# One vacancy in a strained film

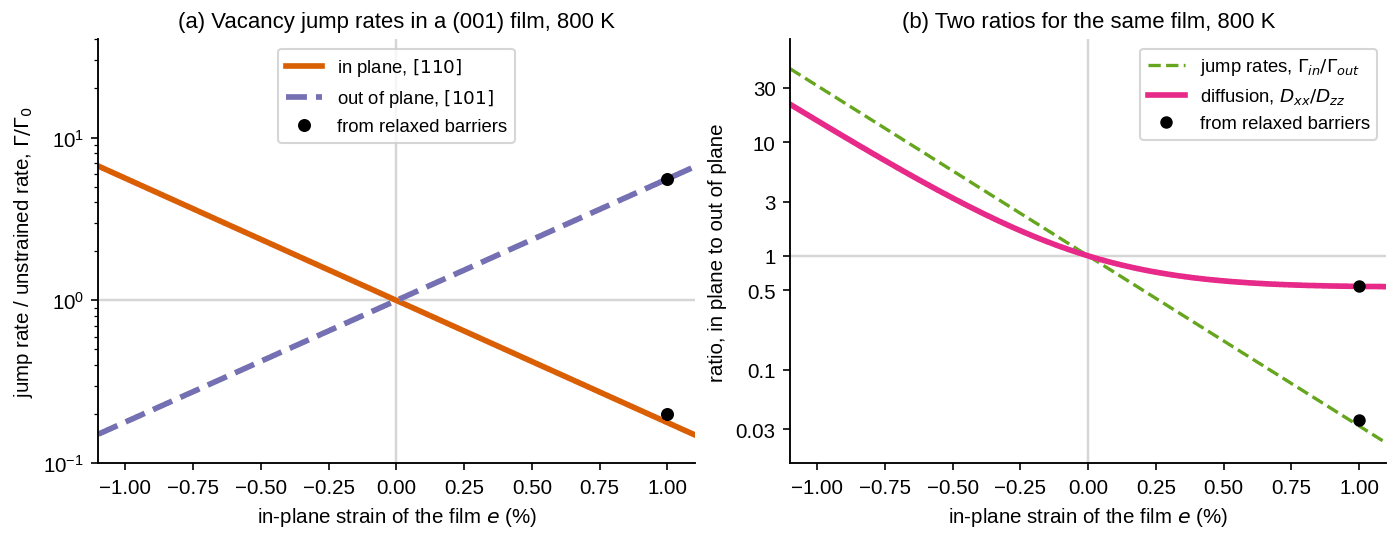

Follow a single vacancy inside a (001) film of a model fcc crystal, built from pair forces and not fitted to a particular metal. At 800 K the film is taken slowly from compression to tension in its plane, while its thickness adjusts freely. The vacancy moves whenever a neighbouring atom jumps into it. The lines assume that each barrier changes linearly with strain and that all jumps share one attempt frequency.

**1. Panel (a), both lines at −1.00: held in its layer**

The vacancy has twelve possible jumps: four within its atomic layer and eight to the layers above and below. Here the orange line reads about 5.6 and the dashed one about 0.18. Weighted by the number of jumps, that is $4\times5.6=22.4$ against $8\times0.18=1.4$. Only about one jump in seventeen changes layer.

**2. Panel (b), the magenta curve at −1.00: a flat cloud**

Release many such vacancies from one point and let them spread. Their mean square displacements along $x$, in the plane, and $z$, along the normal, are in the ratio $D_{xx}/D_{zz}$. Take the square root of the magenta curve's height here: the cloud is about four times as wide as it is thick.

**3. Panel (a), the crossing: no preference**

With the strain released, all twelve jumps are equally fast. A third of them stay in the layer, simply because four of the twelve do.

**4. Panel (a), the orange line right of zero: thickness takes over**

Now the film is stretched, and in-plane jumps slow down. The stretch itself is not to blame. At +1% it would lower the in-plane barrier by 28 meV, but the film also thins by 1.2%, which raises the barrier by 147 meV. The net rise is 119 meV, large beside the thermal energy $k_BT=69$ meV.

A plausible reason is the gate through which the jumping atom must squeeze: two atoms above its path and two below. Thinning the film presses them towards the path.

**5. Panel (a), the two black points: a check on the lines**

For these points the atoms were relaxed again in the strained crystal. The upper point lies on its line. The lower one sits slightly above the orange line, so the true in-plane barrier in this model rises a little less than the linear rule says. The compressed side has no such check.

The vacancy is also busier here than at zero strain. Using the points, its total jump rate is $4\times0.20+8\times5.5\approx45$, in units where the unstrained total is 12. Fewer than one jump in fifty now stays in the layer.

**6. Panel (b), the gap between the curves at +1.00: sideways travel survives**

The green line keeps falling, yet the magenta curve has levelled off. The vacancy has almost given up in-plane jumps without giving up in-plane travel, because a jump along $[101]$ carries it equally far along $x$ and $z$ in the unstrained lattice.

Count the jumps that contribute to each direction. All eight out-of-plane jumps move the vacancy along $z$; four of them also move it along $x$, and the other four along $y$. If in-plane jumps stopped altogether, $D_{xx}/D_{zz}$ would therefore still be $4/8$, before correcting for the film's changed shape. Stretched in the plane and thinned along the normal, the film multiplies this by 1.045. Compare the result with the height at which the magenta curve runs out: the lattice has set a floor.

**7. Panel (b), back to the far left: no matching ceiling**

Towards strong compression the magenta curve runs nearly parallel to the green line, lower by about a factor of two. On a logarithmic axis, that means the diffusion ratio grows in proportion to the rate ratio. Nothing stops it, because an in-plane jump gives the vacancy no displacement along the normal. Suppressing the out-of-plane jumps really does confine it to a layer; suppressing the in-plane jumps leaves it free to zigzag sideways between layers.